\section*{Leakage limit on the number of rows per bit line}

\subsection*{Statement}

A column of a static memory has $N$ cells, one per row, connected through access transistors to a pair of bit lines, each of capacitance $C$. During a read the selected cell discharges one line with the read current $I$. Each of the $N-1$ unselected cells draws an off-state leakage current $L$ from the line on the side where it stores a low level. Under premises P1--P5 below, the voltage difference between the lines changes at a rate, the differential slope, whose smallest value over all stored patterns is
\begin{equation}
s_{\min}=\frac{I-(N-1)L}{C}.
\label{eq:smin}
\end{equation}
This value is taken when every unselected cell stores the opposite of the selected cell.

Let $s_0=I/C$ be the leakage-free slope at the same $C$, and let $f$, with $0<f<1$, be the fraction of it that is to be retained. The slope is at least $fs_0$ for every stored pattern if and only if
\begin{equation}
N\le N_*=1+(1-f)\,\frac{I}{L}.
\label{eq:limit}
\end{equation}
The largest admissible number of rows is therefore
\begin{equation}
N_{\max}=1+\left\lfloor (1-f)\,\frac{I}{L}\right\rfloor ,
\label{eq:nmax}
\end{equation}
where $\lfloor x\rfloor$ is the greatest integer not exceeding $x$.

\subsection*{Premises and conventions}

\begin{enumerate}
\item[P1.] Each bit line is a single electrical node with a constant capacitance $C$ to ground. There is no capacitance between the two lines. Both are at the supply voltage $V_{DD}$ at time $t=0$, when the precharge circuit is disconnected and one row is selected.
\item[P2.] The cells are identical and symmetric. Each has two storage nodes, one at $0$ and one at $V_{DD}$, and each node faces one bit line through an access transistor. The stored levels do not change during the read, and any pattern of stored data may occur.
\item[P3.] The line facing the low node of the selected cell is called $A$, and the other is called $B$. The selected cell draws the current $I>0$ from $A$ and none from $B$.
\item[P4.] Each unselected cell draws the current $L>0$ from the line facing its low node. Any leakage that is independent of the data and equal on the two sides is collected in a current $J$ drawn from each line. Thus $L$ is the excess of a cell's leakage on its low side over that on its high side.
\item[P5.] The currents $I$, $L$ and $J$ are constant during the read.
\end{enumerate}

The differential signal is defined as
\begin{equation}
\Delta V=V_B-V_A ,
\end{equation}
so that a positive $\Delta V$ represents the selected datum correctly. The differential slope is $s=d\Delta V/dt$. By the symmetry in P2, reversing the selected datum interchanges the names $A$ and $B$ and leaves the equations unchanged, so one calculation covers both data values.

\subsection*{Proof}

\paragraph{Step 1: description of the pattern.}
Number the unselected cells $j=1,\dots,N-1$. Put $\sigma_j=+1$ if the low node of cell $j$ faces $A$, so that the cell agrees with the selected one, and $\sigma_j=-1$ if it faces $B$, so that the cell opposes the selected one. By P4, cell $j$ draws $L(1+\sigma_j)/2$ from $A$ and $L(1-\sigma_j)/2$ from $B$: for either sign of $\sigma_j$, one of these expressions is $L$ and the other is zero.

\paragraph{Step 2: charge balance.}
By P1 the charge on a line at voltage $V$ is $CV$. Conservation of charge makes its rate of decrease equal to the sum of the currents drawn from that line. With P3 and P4,
\begin{align}
C\,\frac{dV_A}{dt}&=-I-J-L\sum_{j=1}^{N-1}\frac{1+\sigma_j}{2},
\label{eq:lineA}\\
C\,\frac{dV_B}{dt}&=-J-L\sum_{j=1}^{N-1}\frac{1-\sigma_j}{2}.
\label{eq:lineB}
\end{align}

\paragraph{Step 3: the differential slope.}
Subtract \eqref{eq:lineA} from \eqref{eq:lineB}. The current $J$ cancels, and each unselected cell contributes $L(1+\sigma_j)/2-L(1-\sigma_j)/2=L\sigma_j$. Hence
\begin{equation}
Cs=I+L\sum_{j=1}^{N-1}\sigma_j .
\end{equation}
If $m$ of the unselected cells oppose the selected one, the other $N-1-m$ agree with it, and the sum equals $(N-1-m)-m$. The slope depends on the pattern through this count:
\begin{equation}
s(m)=\frac{I+(N-1-2m)L}{C},\qquad m=0,1,\dots,N-1 .
\label{eq:sm}
\end{equation}
By P5 it is constant in time, and by P1 the signal starts from zero, so integration gives
\begin{equation}
\Delta V(t)=s(m)\,t .
\label{eq:ramp}
\end{equation}

\paragraph{Step 4: the worst pattern.}
Reversing one agreeing cell removes a current $L$ from $A$ and adds it to $B$. Accordingly \eqref{eq:sm} gives $s(m+1)-s(m)=-2L/C<0$. The slope decreases strictly with $m$ and is smallest at $m=N-1$, a pattern that P2 allows. Inserting this value in \eqref{eq:sm} gives \eqref{eq:smin}.

\paragraph{Step 5: the row limit.}
Every pattern has a slope of at least $fs_0$ if and only if the smallest slope is at least $fs_0$. Dividing \eqref{eq:smin} by the positive quantity $s_0=I/C$ turns this requirement into
\begin{equation}
\frac{s_{\min}}{s_0}=1-(N-1)\,\frac{L}{I}\ge f .
\label{eq:fraction}
\end{equation}
This is equivalent to $(N-1)L\le(1-f)I$. Division by $L>0$ preserves the inequality and gives \eqref{eq:limit}. Each of these operations is reversible, so the condition is both necessary and sufficient. Since $N-1$ is an integer, its largest admissible value is $\lfloor(1-f)I/L\rfloor$, which gives \eqref{eq:nmax} and completes the proof.

\subsection*{Consequences for sensing}

Suppose that the sense amplifier requires a signal $V_S>0$. Without leakage, \eqref{eq:ramp} reaches this value at $t_0=CV_S/I$. With the worst pattern and $s_{\min}>0$, it does so at
\begin{equation}
t_S=\frac{CV_S}{I-(N-1)L}=\frac{t_0}{1-(N-1)L/I}.
\label{eq:time}
\end{equation}
By \eqref{eq:fraction}, the row limit is then equivalent to $t_S\le t_0/f$. If $N\ge 1+I/L$, the worst slope is zero or negative, and no waiting time produces the required signal while P5 holds.

The capacitance cancels in \eqref{eq:fraction}. The limit \eqref{eq:limit} therefore also holds when $C$ depends on $N$, provided that $s_0$ is the leakage-free slope of the same column. A fixed deadline $t_d$ is a different requirement. Let $C=C_0+Nc$, with a fixed part $C_0$ and a part $c$ per row. The worst pattern meets the deadline if $(C_0+Nc)V_S\le t_d[I-(N-1)L]$, and collecting the terms in $N$ gives
\begin{equation}
N\le\frac{(I+L)\,t_d-C_0V_S}{cV_S+Lt_d}.
\end{equation}

\subsection*{Dependence on the threshold voltage}

Now take $J=0$, and let the leakage be the subthreshold current of an n-channel access transistor whose gate is at $0$. The model adopted for this current is
\begin{equation}
I_{\mathrm{sub}}=I_T\exp\!\left(\frac{V_{GS}-V_T+\eta V_{DS}}{n\phi}\right)\left(1-e^{-V_{DS}/\phi}\right).
\label{eq:sub}
\end{equation}
Here $\phi=k_BT/q$ is the thermal voltage at temperature $T$, with Boltzmann constant $k_B$ and elementary charge $q$. The parameter $I_T$ is a current scale, $n\ge1$ is the slope factor, $\eta\ge0$ is the coefficient of drain-induced barrier lowering, and $V_T>\eta V_{DD}$ is the threshold voltage at zero drain bias. The source is the channel terminal at the lower potential; $V_{GS}$ and $V_{DS}$ are the gate and drain voltages measured from it.

At $t=0$ the transistor on the high side of an unselected cell has $V_{DS}=0$ and carries no current. The one on the low side has $V_{GS}=0$ and $V_{DS}=V_{DD}$, so
\begin{equation}
L=I_T\exp\!\left(\frac{\eta V_{DD}-V_T}{n\phi}\right)\left(1-e^{-V_{DD}/\phi}\right).
\label{eq:L}
\end{equation}
At fixed $I$ and with the other parameters unchanged, lowering $V_T$ by $n\phi\ln2$ doubles $L$ and halves $N_*-1$. Conversely, insert \eqref{eq:L} in $(N-1)L\le(1-f)I$ and take logarithms. A column of $N\ge2$ rows then requires
\begin{equation}
V_T\ge V_{T,\min}=\eta V_{DD}+n\phi\ln\frac{(N-1)\,I_T\left(1-e^{-V_{DD}/\phi}\right)}{(1-f)\,I}.
\label{eq:vt}
\end{equation}

\subsection*{Leakage that varies with the line voltage}

In the model \eqref{eq:sub} the leakage changes as the lines discharge. Its effect can be bounded without assuming constant $L$; the read current $I$ is still taken as constant, and $L$ denotes the initial value \eqref{eq:L}.

Consider a line at voltage $V$, with $0\le V\le V_{DD}$. A low node draws from it a current $\ell(V)$, given by \eqref{eq:sub} with $V_{GS}=0$ and $V_{DS}=V$. Both voltage-dependent factors are non-negative and non-decreasing in $V$, so $0\le\ell(V)\le L$. A high node feeds into the line a current $r(V)$, for which the line is the source, $V_{GS}=-V$ and $V_{DS}=V_{DD}-V$. Division by \eqref{eq:L} gives
\begin{equation}
\frac{r(V)}{L}=\exp\!\left[-\frac{(1+\eta)V}{n\phi}\right]
\frac{1-e^{-(V_{DD}-V)/\phi}}{1-e^{-V_{DD}/\phi}} .
\end{equation}
The last fraction lies between $0$ and $1$. Define
\begin{equation}
V_{\mathrm{low}}=V_{DD}-\frac{2-f}{f}\,V_S,\qquad
\varepsilon=\exp\!\left[-\frac{(1+\eta)V_{\mathrm{low}}}{n\phi}\right],
\label{eq:eps}
\end{equation}
and assume $V_{\mathrm{low}}>0$. Then $0\le r(V)\le\varepsilon L$ for $V_{\mathrm{low}}\le V\le V_{DD}$. Neither line can rise above $V_{DD}$, because $r(V_{DD})=0$.

An agreeing cell draws current from $A$ and feeds $B$, and an opposing cell does the reverse. While both lines remain at or above $V_{\mathrm{low}}$, the charge balance gives, for any pattern,
\begin{align}
Cs&=I+(N-1-m)\left[\ell(V_A)+r(V_B)\right]-m\left[\ell(V_B)+r(V_A)\right]\nonumber\\
&\ge I-(N-1)(1+\varepsilon)L .
\end{align}
The slope is therefore at least $fs_0$ during this time if
\begin{equation}
N\le 1+\frac{(1-f)\,I}{(1+\varepsilon)L}.
\label{eq:safe}
\end{equation}
Under this condition neither line falls faster than $[I+(N-1)L]/C\le(2-f)I/C$. By \eqref{eq:eps}, reaching $V_{\mathrm{low}}$ takes at least $CV_S/(fI)=t_0/f$, and by that time the signal has reached $V_S$. Thus \eqref{eq:safe} is sufficient for retaining the fraction $f$ up to the sensing instant. Condition \eqref{eq:limit} remains necessary, because the worst slope at $t=0$ is still \eqref{eq:smin}.

\subsection*{Numerical illustration: a FinFET cache column}

Consider a model column of a FinFET cache with low-threshold access transistors, operated at $V_{DD}=0.75$~V and $T=400$~K, with the target $f=0.9$. The assumed transistor parameters are $V_T=150$~mV, $I_T=300$~nA, $n=1.1$ and $\eta=0.04$. The assumed circuit parameters are $I=25$~$\mu$A, $C=30$~fF and $V_S=100$~mV. All the results below belong to this model.

The thermal voltage is 34.5 mV, and \eqref{eq:L} gives $L=12.7$~nA, so that $I/L=1974$. The leakage-free slope is 0.833 mV/ps, and $t_0=120$~ps. Equations \eqref{eq:limit} and \eqref{eq:nmax} give
\begin{equation}
N_*=198.4,\qquad N_{\max}=198.
\end{equation}
The retained fraction is 0.9002 with $N_{\max}$ rows and 0.8997, below the target, with one row more. From \eqref{eq:eps}, $V_{\mathrm{low}}=0.628$~V and $\ln\varepsilon=-17.2$. The sufficient condition \eqref{eq:safe} then admits the same largest integer, so the voltage dependence of the leakage leaves the row limit of this column unchanged.

The table lists the retained fraction \eqref{eq:fraction}, the worst sensing time \eqref{eq:time} and the required threshold \eqref{eq:vt} for four column lengths, with $C$ and $I$ held at the values above.

\begin{center}
\begin{tabular}{cccc}
\hline
$N$ & $s_{\min}/s_0$ & $t_S$ (ps) & $V_{T,\min}$ (mV)\\
\hline
128 & 0.936 & 128 & 133\\
256 & 0.871 & 138 & 160\\
512 & 0.741 & 162 & 186\\
1024 & 0.482 & 249 & 212\\
\hline
\end{tabular}
\end{center}

The target corresponds to a sensing time of at most $t_0/f=133$~ps. If the number of rows is to be a power of two, the longest column that meets it has 128 rows. A column of 256 rows meets it at the same read current if the threshold of the access transistors is raised by at least 9.71 mV, and each further doubling of $N-1$ requires another $n\phi\ln2=26.3$~mV.

How many rows does a given threshold voltage allow? The plot shows the limit $N_*$ of \eqref{eq:limit}, with $L$ from \eqref{eq:L}, against $V_T$ for the target $f=0.9$ and for a looser and a stricter one, at $T=400$~K and $I=25$~$\mu$A with the other parameters unchanged. On the logarithmic axis the curves are nearly straight and parallel: the one for the target reaches 256 rows at $V_T=160$~mV, and halving the permitted loss $1-f$ costs the same 26.3~mV of threshold as doubling $N-1$.

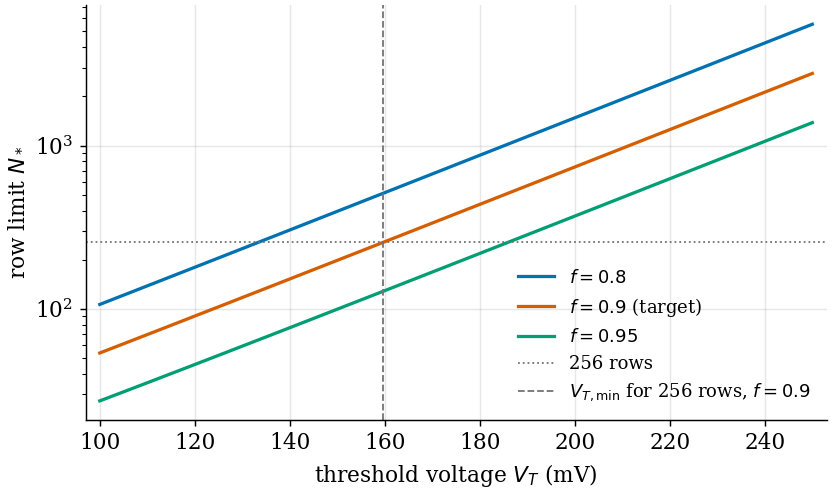

